# Appendix: Response of the work statistics of a trapped ion to changes in a frequency ramp

## A.1 The Tasaki–Crooks theorem

Let $H(t)$, $0\le t\le\tau$, have a discrete spectrum and commute at each instant with the antiunitary time-reversal operator $\Theta$. It may include a reservoir, provided the whole evolves unitarily, with propagator $U$. The forward process (F) starts in the Gibbs state of $H(0)$ at $\beta=1/k_BT$. Projective energy measurements at $t=0$ and $t=\tau$ yield $E_n^0$ and $E_m^1$, and the work done on the system is $W=E_m^1-E_n^0$. The reverse process (R) starts in the Gibbs state of $H(\tau)$ at the same $\beta$ and is driven by $H(\tau-t)$. The partition functions $Z_0$ and $Z_1$ of $H(0)$ and $H(\tau)$ are taken to be finite, and $\Delta F=-\beta^{-1}\ln(Z_1/Z_0)$.

Writing $U$ as an ordered product of short time steps gives microreversibility, $U_R=\Theta U^\dagger\Theta^{-1}$. The transition $n\to m$ in F and the transition $m\to n$ between the time-reversed states in R therefore have the same conditional probability $|U_{mn}|^2$. Their joint probabilities differ by the ratio of the initial Gibbs weights, $(Z_1/Z_0)e^{\beta W}$. Summing over all pairs with the same $W$ gives

$$P_F(W)=e^{\beta(W-\Delta F)}P_R(-W). \tag{A1}$$

For $G(u)=\langle e^{iuW}\rangle$, Fourier transformation gives the equivalent form

$$Z_0\,G_F(u)=Z_1\,G_R(-u+i\beta). \tag{A2}$$

On the allowed work values, $P_F(W)$ exceeds $P_R(-W)$ above $\Delta F$ and falls short of it below, so $\Delta F$ is the crossing point. Unlabelled averages refer to F. At $u=i\beta$, (A2) yields $\langle e^{-\beta W}\rangle=e^{-\beta\Delta F}$, and by Jensen's inequality the dissipation $\Sigma=\beta(\langle W\rangle-\Delta F)$ is non-negative. A Gaussian density has $\ln\langle e^{-\beta W}\rangle=-\beta\langle W\rangle+\tfrac12\beta^2\operatorname{Var}W$, so it would require

$$\Sigma=\tfrac12\beta^2\operatorname{Var}W. \tag{A3}$$

## A.2 The ion oscillator

We model one motional mode of a $^{40}\mathrm{Ca}^+$ ion by $H=p^2/2M+M\omega(t)^2x^2/2$. A reservoir prepares the Gibbs state and is disconnected during the ramp, in which $1/\omega$ varies linearly in time from $1/\omega_0$ to $1/\omega_1$. Define $\varepsilon_j=\hbar\omega_j$, $b=\beta\varepsilon_0$, $r=\omega_1/\omega_0>1$ and $\ell=\ln r$. The rate $\gamma=\dot\omega/\omega^2$ is constant, and the accumulated phase is

$$\theta=\int_0^\tau\omega\,dt=\frac{\ell}{\gamma}=\omega_0\tau\,\frac{r\ell}{r-1}.$$

The quadratures $X=x\sqrt{M\omega/\hbar}$ and $Y=p/\sqrt{M\hbar\omega}$ obey

$$\frac1\omega\frac{d}{dt}\begin{pmatrix}X\\Y\end{pmatrix}=K\begin{pmatrix}X\\Y\end{pmatrix},\qquad K=\begin{pmatrix}\gamma/2&1\\-1&-\gamma/2\end{pmatrix}.$$

Since $(\theta K)^2=-\varphi^2\mathbb 1$ with $\varphi=\sqrt{\theta^2-\ell^2/4}$, the ramp acts through the matrix $S=\mathbb 1\cos\varphi+\theta K\sin\varphi/\varphi$, of unit determinant, and

$$Q\equiv\tfrac12\operatorname{tr}SS^{\mathsf T}=1+\frac{\ell^2}{2}\left(\frac{\sin\varphi}{\varphi}\right)^2. \tag{A4}$$

The two measurements give $Z_0G_F=\operatorname{Tr}[U^\dagger e^{iuH(\tau)}Ue^{-(\beta+iu)H(0)}]$. Put $a_0=(\beta+iu)\varepsilon_0$ and $a_1=-iu\varepsilon_1$, and first take both positive. Each exponential is then an unnormalised thermal state of trace $1/[2\sinh(a_j/2)]$, whose Wigner function is Gaussian with covariance $V_j=\tfrac12\coth(a_j/2)\,\mathbb 1$. The overlap of the normalised states is $[\det(V_1+SV_0S^{\mathsf T})]^{-1/2}$, so

$$Z_0G_F(u)=\big[2(\cosh a_0\cosh a_1+Q\sinh a_0\sinh a_1-1)\big]^{-1/2}, \tag{A5}$$

which is continued analytically to real $u$. Reversing the ramp changes the sign of $\ell$ and preserves $\theta$ and $Q$. Combined with $u\to-u+i\beta$, it exchanges $a_0$ and $a_1$, so (A5) satisfies (A2).

With $c=\coth(b/2)$, the partition functions and the first two derivatives of $\ln G_F$ at $u=0$ give

$$\begin{aligned}\beta\Delta F&=\ln\frac{\sinh(rb/2)}{\sinh(b/2)},\qquad \beta\langle W\rangle=\frac{bc}{2}(Qr-1),\\ \beta^2\operatorname{Var}W&=\frac{b^2}{4}\big[(Qr-1)^2(c^2-1)+r^2(Q^2-1)(c^2+1)\big].\end{aligned} \tag{A6}$$

The coefficient of $e^{-a_0/2-5a_1/2}$ in (A5) is $|U_{20}|^2=(Q-1)/[\sqrt2\,(Q+1)^{3/2}]$. For $Q>1$ the transition $0\to2$ is thus allowed, with work $W_*=(5\varepsilon_1-\varepsilon_0)/2$. By (A1), the logarithmic forward-to-reverse ratio at this work is

$$L\equiv\ln\frac{P_F(W_*)}{P_R(-W_*)}=\frac b2(5r-1)-\beta\Delta F. \tag{A7}$$

## A.3 The question

The assumed reference parameters of the model are $\omega_0/2\pi=$ 1 MHz, $\omega_1/2\pi=$ 2 MHz, $\tau=$ 200 ns and $T=$ 0.1 mK. They give $b=$ 0.480, $\theta=$ 1.74, $\varphi=$ 1.71 and $Q=$ 1.081, and hence $\Delta F/h=$ 1.50 MHz, $L=$ 1.44 and $\Sigma=$ 0.462.

How do $\Delta F$, $L$ and $\Sigma$ respond to each of the following changes, made one at a time, with $W_*$ following the transition $0\to2$?

- (a) The ramp time is halved.
- (b) The temperature is doubled.
- (c) The final frequency is raised to 3 MHz at fixed $\tau$.
- (d) The mass is raised from $M=$ 40 amu to $M'=$ 44 amu at fixed spring constant $M\omega(t)^2$.

## A.4 Prediction by reasoning

A prefix $\delta$ denotes the changed value minus the reference value, and unprimed symbols keep their reference values. Expanding (A6) in $b$ gives

$$\begin{aligned}\beta\Delta F&=\ell+\frac{b^2}{24}(r^2-1)+O(b^4),\\ \Sigma&=Qr-1-\ell-\frac{b^2}{24}(r^2+1-2Qr)+O(b^4).\end{aligned} \tag{A8}$$

**(a) Faster ramp.** Neither $\Delta F$ nor $W_*$ depends on $\tau$, so the crossing point and $L$ stay fixed. Halving $\theta$ lowers $\varphi$, which remains real. Since $\sin\varphi/\varphi$ decreases on $0<\varphi<\pi$, both $Q$ and $\Sigma$ rise. Setting $\varphi\approx\theta$ in (A4) and keeping the leading term of (A8) gives $\delta\Sigma\approx r\,\delta Q\approx2r\ell^2\sin^4(\theta/2)/\theta^2=$ 0.22.

**(b) Hotter ion.** Here $Q$ is unchanged and $b$ is halved. Because $\Delta F\approx k_BT\ell$, the crossing point rises by about $k_BT\ell$, or 1.4 MHz after division by $h$. The first term of (A7) is halved, so $L$ falls by about $b(5r-1)/4=$ 1.1. The leading term of $\Sigma$ contains no temperature. Its $b^2$ term is negative for the reference ramp and shrinks to a quarter, so $\Sigma$ rises by about $b^2(r^2+1-2Qr)/32=$ 0.0049.

**(c) Stiffer final trap.** Since $\partial\Delta F/\partial\varepsilon_1=\tfrac12\coth(\beta\varepsilon_1/2)>0$, the crossing point rises. With the new frequency ratio $r'$, the shift is about $k_BT\ln(r'/r)$, or 0.84 MHz. The work $W_*$ grows at the rate $5/2$ with $\varepsilon_1$. It outruns $\Delta F$ as long as $\coth(\beta\varepsilon_1/2)<5$, which holds throughout this change. Hence $L$ rises, by about $5b(r'-r)/2-\ln(r'/r)=$ 0.79.

Even $Q=1$ would put the leading term of $\Sigma$ at $r'-1-\ln r'=$ 0.90, above its reference value of 0.47, so $\Sigma$ rises too. Holding $Q$ at its reference value gives $\delta\Sigma\approx Q(r'-r)-\ln(r'/r)=$ 0.68.

**(d) Heavier ion.** All frequencies scale by $s=\sqrt{M/M'}=$ 0.953. Thus $r$ is unchanged, while $b$ and $\theta$ shrink by the factor $s$. The leading term of $\Delta F$ is unaffected, and the $b^2$ term lowers the crossing point by about $k_BT(1-s^2)b^2(r^2-1)/24$, or 0.0055 MHz. The smaller $W_*$ lowers $L$ by about $(1-s)b(5r-1)/2=$ 0.10. The smaller $\theta$ acts as a faster ramp and raises $\Sigma$. Linearising (A4) in $\theta$ gives $\delta\Sigma\approx2r(1-s)(Q-1)(1-\varphi\cot\varphi)\,\theta^2/\varphi^2=$ 0.019.

## A.5 Calculation

Evaluating (A4), (A6) and (A7) without expansion gives the following responses.

| Case | $Q$ | $\delta(\Delta F)/h$ (MHz) | $\delta L$ | $\delta\Sigma$ | $\beta^2\operatorname{Var}W/2\Sigma$ |
|---|---|---|---|---|---|
| Reference | 1.081 | 0 | 0 | 0 | 2.23 |
| (a) Faster ramp | 1.193 | 0 | 0 | 0.229 | 2.71 |
| (b) Hotter ion | 1.081 | 1.41 | −1.06 | 0.00469 | 2.18 |
| (c) Stiffer final trap | 1.126 | 0.942 | 0.748 | 0.786 | 3.27 |
| (d) Heavier ion | 1.091 | −0.00536 | −0.0979 | 0.0207 | 2.27 |

Every predicted sign is confirmed, and each nonzero estimate lies within a fifth of the calculated change.

In case (a), $|U_{20}|^2$ grows from 0.0191 to 0.0421. By microreversibility the reverse transition grows by the same factor, so the faster ramp dissipates more while the ratio in (A1) stays fixed. In case (b), the dissipated work $\langle W\rangle-\Delta F=k_BT\Sigma$ grows by a factor of 2.02, of which a factor of 2 comes from the temperature itself.

The last column would equal 1 under the Gaussian relation (A3). It exceeds 2 in every row, so for these ramps (A3) would overestimate the dissipation by more than a factor of 2.

The test of the Gaussian relation (A3) extends to other ramp times: the figure shows $\Sigma$ and $\tfrac12\beta^2\operatorname{Var}W$ from (A4) and (A6) against $\tau$, at fixed $\omega_0/2\pi=$ 1 MHz, $\omega_1/2\pi=$ 2 MHz and $T=$ 0.1 mK. Both rise from the reference ramp to the faster one of case (a), whereas for slower ramps $\Sigma$ oscillates weakly above its $Q=1$ value of 0.297, first reached at $\varphi=\pi$, or $\tau=$ 363 ns. The Gaussian value lies above $\Sigma$ throughout, by a factor of 1.65 even where $Q=1$.

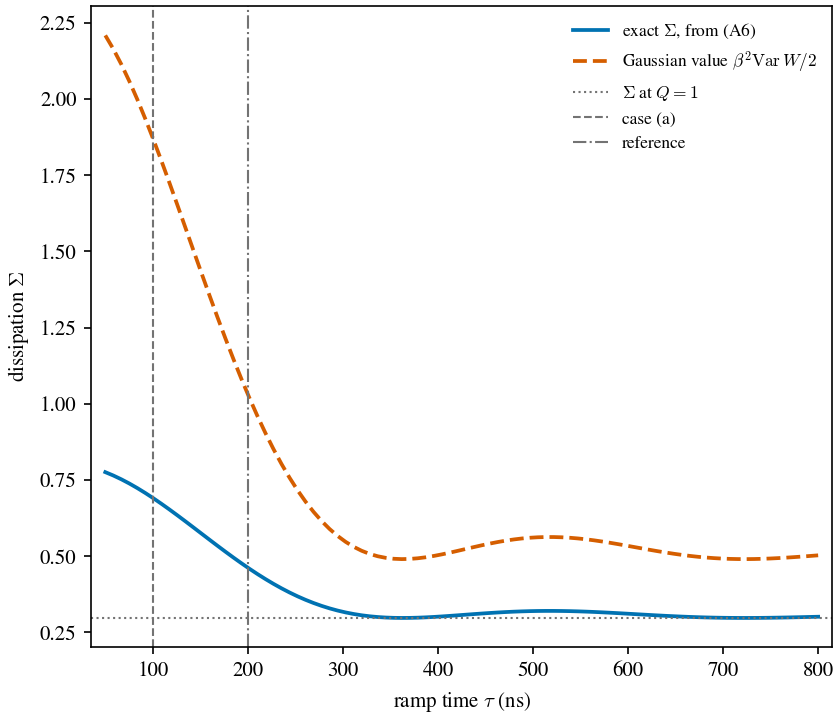

